# Tunnelling splitting from the partition-function ratio

## Statement

**Conventions.** The coordinates $x\in\mathbb R^N$ are mass-weighted, so that $H=-\tfrac{\hbar^2}{2}\nabla^2+V(x)$. The potential has two minima $x_\mp$ with $V=0$ and is positive elsewhere. A reflection $P$ in a hyperplane $\Sigma$ leaves $V$ unchanged and exchanges the minima. The positive matrix $\omega$ is defined by $\omega^2=V''(x_-)$, and $E_0=\tfrac{\hbar}{2}\operatorname{tr}\omega$. Dots denote derivatives with respect to imaginary time $\tau$.

The kink $x(\tau)$ is the path of least action from $x_-$ to $x_+$, assumed unique up to a shift of $\tau$. It obeys $\ddot x=\nabla V$ and $\tfrac12|\dot x|^2=V$, so its action is

$$S=\int_{-\infty}^{\infty}\left(\tfrac12|\dot x|^2+V\right)d\tau=\int_{-\infty}^{\infty}|\dot x|^2\,d\tau .$$

Let $J=-d^2/d\tau^2+V''(x(\tau))$ and $J_0=-d^2/d\tau^2+\omega^2$. The prime in $\det'$ removes the zero eigenvalue of $J$; its other eigenvalues are assumed positive.

**Result.** Let $Q=\operatorname{Tr}e^{-\beta H}$, and let $Q_0=2e^{-\beta E_0}$ be the low-temperature partition function of both wells without tunnelling. To leading order in $\hbar$, and for $\beta$ so large that the ground doublet alone contributes,

$$\frac{Q}{Q_0}=\cosh(\beta\hbar\Omega),\qquad \Delta=2\hbar\Omega,$$

$$\Omega=\frac1\Phi\sqrt{\frac{S}{2\pi\hbar}}\;e^{-S/\hbar},\qquad \Phi=\sqrt{\frac{\det{}'J}{\det J_0}} .$$

Here $\Delta$ is the splitting of the doublet, and $\Phi$ has the dimension of time. For the one-dimensional quartic double well, $\Phi=1/(\omega\sqrt{12})$.

## Derivation A: the kink gas

**One kink.** Take paths from $x_-$ to $x_+$ during a long time $T$. Write each as a kink centred at $\tau_c$ plus $\sum_n c_n y_n$, where $y_n$ are normalised eigenfunctions of $J$ with eigenvalues $\lambda_n$. The measure is $\prod_n dc_n/\sqrt{2\pi\hbar}$, up to a factor shared with the reference paths that stay at $x_-$. Each nonzero mode gives

$$\int\frac{dc_n}{\sqrt{2\pi\hbar}}\,e^{-\lambda_nc_n^2/2\hbar}=\lambda_n^{-1/2}.$$

The zero mode is $y_0=\dot x/\sqrt S$. A shift of the centre by $d\tau_c$ changes $c_0$ by $\sqrt S\,d\tau_c$ in magnitude, so this mode contributes $T\sqrt{S/2\pi\hbar}$. Division by the reference amplitude gives

$$\frac{K_1(x_+,x_-;T)}{K_0(x_-,x_-;T)}=T\sqrt{\frac{S}{2\pi\hbar}}\left(\frac{\det{}'J}{\det J_0}\right)^{-1/2}e^{-S/\hbar}=\Omega T .$$

**Many kinks.** Between kinks the path rests near a minimum. Over a long rest time $t$, the local harmonic propagator becomes $e^{-E_0t/\hbar}|g\rangle\langle g|$, with $g$ the local ground state. This projection factorises the fluctuations. Since $g$ has equal values at $x_-$ and $x_+$, these values cancel in the ratio above, and each kink carries the weight $\Omega\,d\tau_c$.

The trace runs over closed paths of duration $T=\beta\hbar$, so the number $n$ of kinks is even. Their ordered centres fill a volume $T^n/n!$, and the well occupied at $\tau=0$ can be chosen in two ways. Hence

$$Q=2e^{-\beta E_0}\sum_{n\ \mathrm{even}}\frac{(\Omega\beta\hbar)^n}{n!}=Q_0\cosh(\beta\hbar\Omega).$$

**Reading off the levels.** Expanding the hyperbolic cosine gives

$$Q=e^{-\beta(E_0-\hbar\Omega)}+e^{-\beta(E_0+\hbar\Omega)} .$$

The doublet energies are therefore $E_0\mp\hbar\Omega$, and $\Delta=2\hbar\Omega$. $\blacksquare$

## Derivation B: flux of a localised wavefunction

**Splitting as a surface integral.** Let $\varphi$ be the normalised state localised at $x_-$, with energy $E_0$, and let $\psi_\pm=(\varphi\pm\varphi\circ P)/\sqrt2$ with energies $E_\pm$. Integrate $\varphi H\psi_\pm-\psi_\pm H\varphi$ over the half-space containing $x_-$, where the overlap of $\varphi$ and $\psi_\pm$ is $1/\sqrt2$ to leading order. Let $\partial_n$ point out of this half-space. On $\Sigma$, $\psi_+=\sqrt2\,\varphi$ and $\partial_n\psi_+=0$, while $\psi_-=0$ and $\partial_n\psi_-=\sqrt2\,\partial_n\varphi$. Green's theorem gives

$$E_\pm-E_0=\pm\hbar^2\int_\Sigma\varphi\,\partial_n\varphi\,d\sigma,\qquad \Delta=E_--E_+=-2\hbar^2\int_\Sigma\varphi\,\partial_n\varphi\,d\sigma .$$

**Semiclassical state.** Insert $\varphi=C A\,e^{-W/\hbar}$ into $H\varphi=E_0\varphi$. The two leading orders are

$$\tfrac12|\nabla W|^2=V,\qquad \nabla W\cdot\nabla A+\tfrac12(\nabla^2W-\operatorname{tr}\omega)A=0 .$$

At $x_-$, set $W=0$ and $A=1$. There $W$ is quadratic with Hessian $\omega$, so normalisation gives $C^2=\sqrt{\det\omega}/(\pi\hbar)^{N/2}$.

The kink satisfies $\dot x=\nabla W$. Put $B(\tau)=\nabla\nabla W$ on the kink. Differentiating the first equation twice gives

$$\dot B+B^2=V'',\qquad B(-\infty)=\omega .$$

Choose the time origin so that $x(-\tau)=Px(\tau)$. The crossing of $\Sigma$ is then at $\tau=0$, with velocity normal to $\Sigma$ and speed $v$. By symmetry $W(x(0))=S/2$, and the amplitude equation gives

$$A(x(0))^2=e^{-I},\qquad I=\int_{-\infty}^0\operatorname{tr}(B-\omega)\,d\tau .$$

**Surface integral.** Let $B_\perp$ be the block of $B(0)$ tangent to $\Sigma$. For a displacement $\eta$ in $\Sigma$, $2W=S+\eta^TB_\perp\eta$ to second order, and $\partial_n\varphi=-(v/\hbar)\varphi$ to leading order. The Gaussian integral over $\eta$ yields

$$\Delta=2\hbar v\,\sqrt{\frac{\det\omega}{\pi\hbar\,\det B_\perp}}\;e^{-I}e^{-S/\hbar}.\tag{1}$$

For $N=1$, $\det B_\perp=1$.

**Conversion to determinants.** For $\lambda>0$, impose zero boundary values at $\tau=\pm T/2$. Let $\ddot Y=(V''+\lambda)Y$ with $Y(-T/2)=0$ and $\dot Y(-T/2)=1$. By the Gel'fand–Yaglom theorem,

$$\frac{\det(J+\lambda)}{\det(J_0+\lambda)}=\frac{\det Y(T/2)}{\det Y_0(T/2)},$$

where $Y_0$ is the solution for $J_0$. Define $Z(\tau)=PY(-\tau)P$, which solves the same equation. The matrix $Z^T\dot Y-\dot Z^TY$ is constant and equals $Y(T/2)$ at the right end. Put $\dot Y=B_\lambda Y$, with $B_\lambda$ symmetric. Evaluation at $\tau=0$ gives

$$\det Y(T/2)=[\det Y(0)]^2\det(B_\lambda+PB_\lambda P)_{\tau=0}.$$

The sum $B_\lambda+PB_\lambda P$ has no elements between the normal and tangential directions. Its determinant is $2^N(B_\lambda)_{nn}\det B_{\lambda\perp}$. The same step for $J_0$ gives $[\det Y_0(0)]^2\,2^N\det\sqrt{\omega^2+\lambda}$ as $T\to\infty$. Since $d\ln\det Y/d\tau=\operatorname{tr}B_\lambda$, the ratio $\det Y(0)/\det Y_0(0)$ tends to $e^I$ when first $T\to\infty$ and then $\lambda\to0$.

At $\lambda=0$, $B\dot x=\ddot x$, and $\ddot x(0)$ lies in $\Sigma$, so $B_{nn}(0)=0$. For the slope, let $D=\partial B_\lambda/\partial\lambda$ at $\lambda=0$. It obeys $\dot D+BD+DB=1$, hence

$$\frac{d}{d\tau}\left(\dot x^TD\dot x\right)=|\dot x|^2,\qquad v^2D_{nn}(0)=\int_{-\infty}^0|\dot x|^2d\tau=\frac S2 .$$

Thus $(B_\lambda)_{nn}=\lambda S/(2v^2)$ to first order. Division by $\lambda$ removes the zero eigenvalue:

$$\Phi^2=\frac{\det{}'J}{\det J_0}=\frac{S\,\det B_\perp}{2v^2\det\omega}\,e^{2I}.\tag{2}$$

Solving (2) for $e^{-I}$ and inserting it in (1) gives $\Delta=(2\hbar/\Phi)\sqrt{S/2\pi\hbar}\,e^{-S/\hbar}$. The doublet $E_0\mp\Delta/2$ then gives $Q/Q_0=\cosh(\beta\Delta/2)$. $\blacksquare$

## Model: inversion of a process-gas molecule

Consider a model pyramidal process-gas molecule with inversion coordinate $q$ and one transverse mode $y$. From here on $\omega$ and $\omega_y$ are scalar frequencies, with $\omega_y>\omega/\sqrt2$:

$$V=\frac{\omega^2}{8a^2}(q^2-a^2)^2+\frac12\left[\omega_y^2-\frac{\omega^2}{2}\left(1-\frac{q^2}{a^2}\right)\right]y^2 .$$

The kink is $q=a\tanh(\omega\tau/2)$, $y=0$. It has $S=2\omega a^2/3$ and $v=a\omega/2$. With the barrier $V_b=\omega^2a^2/8$, this is $S/\hbar=16V_b/(3\hbar\omega)$.

Along $q$, $B_q=\ddot q/\dot q=-\omega\tanh(\omega\tau/2)$, whose contribution to $e^I$ is $1/4$. Without $y$, equation (2) becomes

$$\Phi^2=\frac{2\omega a^2/3}{2(a^2\omega^2/4)\,\omega}\cdot\frac1{16}=\frac1{12\omega^2}.$$

Along $y$, the solution $u=e^{\omega_y\tau}[\omega_y-\tfrac12\omega\tanh(\omega\tau/2)]$ gives $B_y=\dot u/u$. Therefore $B_y(0)=\omega_y-\omega^2/(4\omega_y)$, and the contribution to $e^I$ is $\omega_y/(\omega_y+\omega/2)$. Together,

$$\Phi^2=\frac1{12\omega^2}\,\frac{2\omega_y-\omega}{2\omega_y+\omega},\qquad
\Delta=2\hbar\omega\sqrt{\frac{6S}{\pi\hbar}}\sqrt{\frac{2\omega_y+\omega}{2\omega_y-\omega}}\;e^{-S/\hbar}.$$

Take assumed wavenumbers of 1000 cm$^{-1}$ for $\omega$, 1500 cm$^{-1}$ for $\omega_y$ and 3000 cm$^{-1}$ for $V_b$.

| Quantity | Value |
|---|---|
| $S/\hbar$ | 16 |
| $\Delta/hc$ without the transverse factor | 0.00124 cm$^{-1}$ |
| Transverse factor | 1.41 |
| $\Delta/hc$ from the result | 0.00176 cm$^{-1}$ |
| $\Delta/hc$ from diagonalising the two-dimensional $H$ | 0.00161 cm$^{-1}$ |

The transverse mode softens at the barrier, and this raises the model's splitting.

Including the contribution of $y$ in $\Phi$ multiplies the splitting by the transverse factor; the figure shows the resulting $\Delta/hc$ against the wavenumber of $\omega_y$, with those of $\omega$ and $V_b$ fixed at 1000 and 3000 cm$^{-1}$. The splitting is largest for a soft transverse mode and falls towards the value without the transverse factor as the mode stiffens. The diagonalisation at 1500 cm$^{-1}$ lies between the leading-order curve and that value.

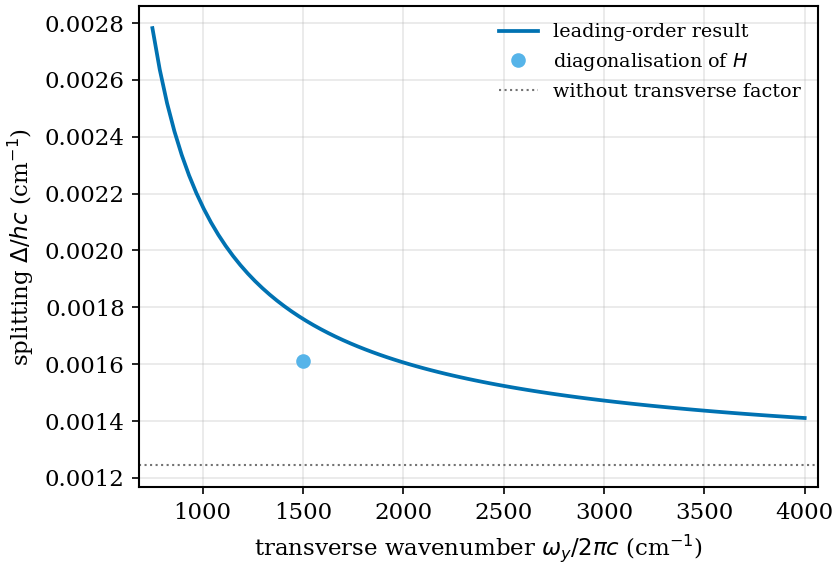

## What each route assumes

**Both routes** assume two wells related by $P$, one kink path up to time shifts, a simple zero eigenvalue of $J$, positive remaining eigenvalues, and leading order in $\hbar$ with $S/\hbar\gg1$.

**Route A** also assumes Gaussian fluctuations about each kink and kinks separated by times long compared with the inverse of the lowest well frequency. It obtains $\Delta$ from the dependence of $Q$ on $\beta$.

**Route B** also assumes that $W$ is smooth near the kink up to $\Sigma$, that $B_\perp$ is positive, and that the surface integral is dominated by the crossing point. It obtains $\Delta$ from the stationary Schrödinger equation, without a sum over kinks.